# Coupled-dose variance from resist thickness noise on a swing curve

Resist of thickness $d$ and refractive index $n$ lies directly on polysilicon, with no antireflection coating between them, and is exposed at normal incidence with light of vacuum wavelength $\lambda$ = 248 nm. Light returned by the polysilicon interferes inside the film, so the dose coupled into the resist depends on $d$. This page finds the variance of that dose when the thickness is noisy, and turns it into an entry of a linewidth budget.

## Model and result

The coupled dose, in units of its average over one swing period, is modelled as

$$D = 1 + A\cos\varphi,\qquad \varphi = \frac{4\pi n d}{\lambda}+\theta,\qquad 0<A<1 .$$

The first part of $\varphi$ is the phase of one round trip, whose optical path is $2nd$. The constant $\theta$ collects the phases of reflection; with $\theta=0$ the phase is $4\pi nd/\lambda$ alone. The quantities $A$, $n$, $\lambda$ and $\theta$ are held fixed.

The thickness has mean $d_0$ and normal noise of standard deviation $\sigma_d$. The phase is linear in $d$, so

$$\varphi=\varphi_0+\delta,\qquad \varphi_0=\frac{4\pi n d_0}{\lambda}+\theta,\qquad \delta\sim N(0,q^2),\qquad q=\frac{4\pi n\sigma_d}{\lambda}.$$

Angles are in radians. Two kinds of operating point have names:

- **Swing extremum:** $\cos\varphi_0=\pm1$, a maximum or a minimum of $D$ against mean thickness.
- **Swing node:** $\cos\varphi_0=0$, where the curve crosses $D=1$ with its steepest slope.

Write $u=e^{-q^2}$ and let $V$ be the variance of $D$. The result is

$$\boxed{V=\frac{A^2}{2}\,(1-u)\,(1-u\cos2\varphi_0)}$$

and at the two kinds of operating point

$$V_{\text{ext}}=\frac{A^2}{2}\left(1-e^{-q^2}\right)^2,\qquad V_{\text{node}}=\frac{A^2}{2}\left(1-e^{-2q^2}\right).$$

Both follow from the boxed formula: $\cos2\varphi_0=1$ at an extremum and $-1$ at a node, and $(1-u)(1+u)=1-u^2$.

## Route 1: average the first and second harmonics

The variance of a cosine needs the mean of $\cos\varphi$ and the mean of $\cos^2\varphi$. The second is a mean of $\cos2\varphi$ in disguise, so one average, taken at two harmonics, is enough.

**Step 1: the average of one harmonic.** Let $p(\delta)$ be the normal density of variance $q^2$, and define

$$C(k)=\int_{-\infty}^{\infty}\cos(k\delta)\,p(\delta)\,d\delta .$$

The density obeys $p'(\delta)=-\delta\,p(\delta)/q^2$. Since $|\delta|\,p(\delta)$ is integrable, the integral may be differentiated under its sign:

$$C'(k)=-\int\delta\sin(k\delta)\,p\,d\delta=q^2\int\sin(k\delta)\,p'\,d\delta=-kq^2\int\cos(k\delta)\,p\,d\delta=-kq^2\,C(k).$$

The third equality is an integration by parts, whose boundary term vanishes with $p$. With $C(0)=1$ the solution is

$$C(k)=e^{-k^2q^2/2}.$$

**Step 2: put in the operating point.** The density is even, so the average of $\sin k\delta$ is zero. Expanding $\cos(k\varphi_0+k\delta)$ and averaging leaves

$$\langle\cos k\varphi\rangle=e^{-k^2q^2/2}\cos k\varphi_0 .$$

For $k=1$ and $k=2$ this reads

$$\langle\cos\varphi\rangle=\sqrt u\,\cos\varphi_0,\qquad \langle\cos2\varphi\rangle=u^2\cos2\varphi_0 .$$

**Step 3: form the variance.** The constant 1 in $D$ does not contribute. With $\cos^2\varphi=\tfrac12(1+\cos2\varphi)$,

$$\frac{V}{A^2}=\langle\cos^2\varphi\rangle-\langle\cos\varphi\rangle^2=\tfrac12\left(1+u^2\cos2\varphi_0\right)-u\cos^2\varphi_0 .$$

Replace $\cos^2\varphi_0$ by $\tfrac12(1+\cos2\varphi_0)$ and collect terms:

$$\frac{V}{A^2}=\tfrac12\left[1-u-u(1-u)\cos2\varphi_0\right]=\tfrac12(1-u)(1-u\cos2\varphi_0).$$

This is the boxed result.

## Route 2: split the noise into orthogonal orders

This route does not compute $\langle\cos^2\varphi\rangle$. It expands the dose in polynomials of the thickness noise that are uncorrelated with one another, and adds their variances.

**Step 1: the polynomials.** Put $\delta=qz$ with $z$ normal, of mean 0 and variance 1. Define

$$H_k(z)=(-1)^k e^{z^2/2}\frac{d^k}{dz^k}e^{-z^2/2}.$$

These are the Hermite polynomials in the convention with leading coefficient 1. To see the leading coefficient, differentiate $H_k e^{-z^2/2}$ once more, which gives

$$H_{k+1}=zH_k-H_k',\qquad H_0=1 .$$

By induction $H_k$ has degree $k$ and leading term $z^k$. The first few are $H_1=z$, $H_2=z^2-1$ and $H_3=z^3-3z$.

**Step 2: they are orthogonal.** Take $j\le k$. Insert the definition of $H_k$ and integrate by parts $k$ times. Each integration moves one derivative to $H_j$ and supplies a factor $-1$, which cancels $(-1)^k$:

$$\langle H_jH_k\rangle=\frac{(-1)^k}{\sqrt{2\pi}}\int H_j\,\frac{d^k}{dz^k}e^{-z^2/2}\,dz=\left\langle\frac{d^kH_j}{dz^k}\right\rangle .$$

For $j<k$ the derivative is zero. For $j=k$ it is $k!$. Hence $\langle H_jH_k\rangle=k!\,\delta_{jk}$, where $\delta_{jk}$ is the Kronecker symbol.

**Step 3: expand the dose.** The Taylor series of $e^{-(z-t)^2/2}$ in $t$ has the coefficients $H_k(z)\,e^{-z^2/2}/k!$. Dividing by $e^{-z^2/2}$ gives

$$e^{tz-t^2/2}=\sum_{k=0}^{\infty}\frac{t^k}{k!}H_k(z).$$

The left side is an entire function of $t$, so the series holds for complex $t$ as well. Set $t=iq$, multiply by $e^{-q^2/2}e^{i\varphi_0}$ and take the real part. Because $i^k=e^{ik\pi/2}$,

$$\cos(\varphi_0+qz)=\sum_{k=0}^{\infty}c_kH_k(z),\qquad c_k=e^{-q^2/2}\,\frac{q^k}{k!}\cos\left(\varphi_0+\frac{k\pi}{2}\right).$$

**Step 4: add the variances.** The sum $\sum k!\,c_k^2$ converges, so the partial sums converge in mean square. They also converge at each $z$ to the cosine, so the two limits agree. The term $k=0$ is the mean, since $\langle H_k\rangle=\langle H_0H_k\rangle=0$ for $k\ge1$. The other terms are uncorrelated, and

$$\frac{V}{A^2}=\sum_{k=1}^{\infty}k!\,c_k^2=e^{-q^2}\sum_{k=1}^{\infty}\frac{q^{2k}}{k!}\cos^2\left(\varphi_0+\frac{k\pi}{2}\right).$$

The squared cosine is $\cos^2\varphi_0$ for even $k$ and $\sin^2\varphi_0$ for odd $k$. The even terms sum to $\cosh q^2-1$ and the odd terms to $\sinh q^2$:

$$\frac{V}{A^2}=e^{-q^2}\left[(\cosh q^2-1)\cos^2\varphi_0+\sinh q^2\,\sin^2\varphi_0\right].$$

**Step 5: read off the operating points.** At an extremum the even orders remain, at a node the odd ones:

$$e^{-q^2}(\cosh q^2-1)=\tfrac12(1-u)^2,\qquad e^{-q^2}\sinh q^2=\tfrac12(1-u^2).$$

For a general $\varphi_0$, take out the common factor $\tfrac12(1-u)$. What is left is $(1-u)\cos^2\varphi_0+(1+u)\sin^2\varphi_0=1-u\cos2\varphi_0$, which is again the boxed result.

## What each route assumes

Both routes take the sinusoidal dose with fixed $A$, $n$, $\lambda$ and $\theta$, and normal thickness noise. Neither assumes that $q$ is small. They use these premises in different places, so they generalise in different directions.

| | Route 1 | Route 2 |
|---|---|---|
| Where the normal law enters | the values of two harmonic averages | the weight that makes the polynomials orthogonal |
| Where the cosine enters | the identity that reduces its square | the coefficients $c_k$ |
| Premise that can be relaxed | the normal law | the cosine |

**Route 1 with another noise law.** Let $\chi_k=\langle e^{ik\delta}\rangle$ for any distribution of $\delta$. Step 3 then gives

$$\frac{V}{A^2}=\tfrac12+\tfrac12\,\mathrm{Re}\left(e^{2i\varphi_0}\chi_2\right)-\left[\mathrm{Re}\left(e^{i\varphi_0}\chi_1\right)\right]^2 .$$

Take noise uniform between $-w$ and $w$ in phase. Its variance is $w^2/3$, so $w=\sqrt3\,q$ gives the same deviation as before, and $\chi_k=\sin(kw)/(kw)$. Expanding for small $q$,

$$V_{\text{ext}}\to\frac{A^2q^4}{5},\qquad V_{\text{node}}\to A^2q^2 .$$

The normal law gives $A^2q^4/2$ and $A^2q^2$ in the same limit. To leading order the node depends on the noise through its variance alone, while the extremum also depends on the shape of the distribution.

**Route 2 with another swing curve.** Let $D=g(\varphi)$, where $g$ has bounded derivatives of all orders. Integrating by parts as in Step 2 gives $k!\,c_k=q^k\langle g^{(k)}(\varphi)\rangle$. The Hermite polynomials are complete for square-integrable functions under the normal weight, so

$$V=\sum_{k=1}^{\infty}\frac{q^{2k}}{k!}\left\langle g^{(k)}(\varphi)\right\rangle^2 .$$

This covers a swing curve with higher harmonics, provided the thickness noise stays normal.

## Reading the result

**Best and worst thickness.** For $q>0$, $V$ falls linearly as $\cos2\varphi_0$ rises. The variance is therefore least at the extrema and greatest at the nodes, with the ratio

$$\frac{V_{\text{node}}}{V_{\text{ext}}}=\frac{1+u}{1-u}=\coth\frac{q^2}{2}.$$

**Linear error propagation.** Multiplying the slope of the swing curve by the noise gives the variance $A^2q^2\sin^2\varphi_0$. At an extremum this is zero, whereas the true leading term is $A^2q^4/2$. At a node it is an overestimate, because $1-e^{-2q^2}<2q^2$ for $q>0$.

**Large noise.** As $q\to\infty$, $u\to0$ and $V\to A^2/2$ for every $\varphi_0$. The choice of mean thickness then no longer matters.

The variances at a node and at an extremum lie far apart for small $q$ and merge at $V/A^2=1/2$ for large $q$, while linear propagation follows the node at first and then overshoots it. The plot shows $V/A^2$ against $q$ on logarithmic axes, with $\varphi_0$ held at each kind of operating point; in this scaled form the curves hold for every $A$ in the model. Linear propagation is drawn for the node only, since it gives zero at an extremum.

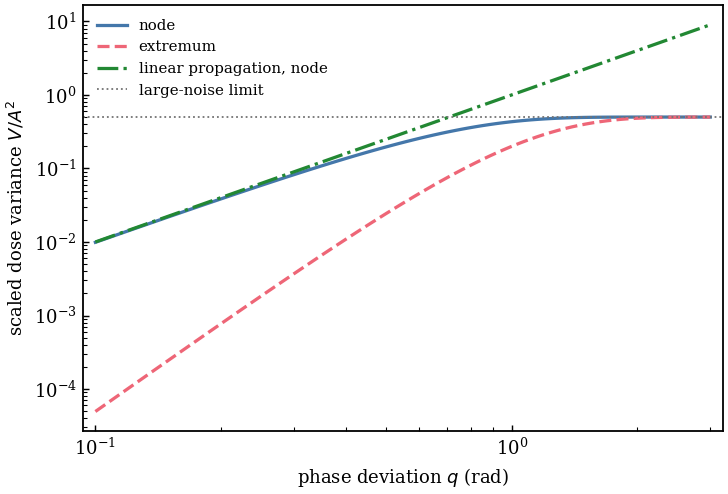

## Worked budget

Take a model resist with an assumed index $n$ = 1.8 and an assumed swing amplitude $A$ = 0.2. The thickness deviation is set to $\sigma_d$ = 3 nm. The numbers below belong to this model.

The swing period in thickness is $\lambda/2n$ = 68.9 nm. A node lies a quarter period, 17.2 nm, from the nearest extremum. The phase deviation is $q$ = 0.274 rad.

**Dose correction.** The mean coupled dose is $m=1+A\,e^{-q^2/2}\cos\varphi_0$. Multiplying the exposure by $1/m$ brings this mean to 1 and changes the deviation from $\sqrt V$ to $\sqrt V/m$. A constant correction thus recentres the dose but leaves the ratio of deviation to mean unchanged.

**Linewidth.** Near a coupled dose of 1, let the linewidth change linearly, by $s$ per unit of dose, with an assumed $|s|$ = 100 nm. Its deviation after recentring is $|s|\sqrt V/m$.

| Operating point | Mean dose $m$ | Deviation $\sqrt V$ | Recentred $\sqrt V/m$ | Linewidth deviation (nm) |
|---|---|---|---|---|
| Maximum | 1.19 | 0.0102 | 0.00855 | 0.855 |
| Node | 1 | 0.0527 | 0.0527 | 5.27 |
| Minimum | 0.807 | 0.0102 | 0.0126 | 1.26 |

Before recentring, the deviation at a node is 5.17 times that at an extremum. The maximum and the minimum share the same $V$, but the maximum has the larger mean and so the smaller recentred deviation.

**From a dose limit to a thickness limit.** Suppose the coupled-dose deviation before recentring may not exceed $\tau$ = 0.01. For $\sqrt2\,\tau<A$ the two formulas invert to

$$q_{\text{ext}}^2=-\ln\left(1-\frac{\sqrt2\,\tau}{A}\right),\qquad q_{\text{node}}^2=-\frac12\ln\left(1-\frac{2\tau^2}{A^2}\right).$$

With $\sigma_d=q\lambda/4\pi n$, the permitted thickness deviation is 2.97 nm at an extremum and 0.549 nm at a node.

**Adding exposure noise.** Let the exposure carry an independent factor $E$ of mean 1 and variance $\eta^2$. The coupled dose is then $ED$. Since $\langle E^2\rangle=1+\eta^2$ and $\langle D^2\rangle=V+m^2$,

$$\mathrm{Var}(ED)=(1+\eta^2)(V+m^2)-m^2=V+\eta^2m^2+\eta^2V .$$

With $\eta$ set to 0.01, the total deviation at a node is 0.0537, compared with 0.0527 from thickness noise alone. At a maximum it is 0.0157, compared with 0.0102. Both totals are stated before recentring; dividing each by its $m$ gives the recentred value for the linewidth budget.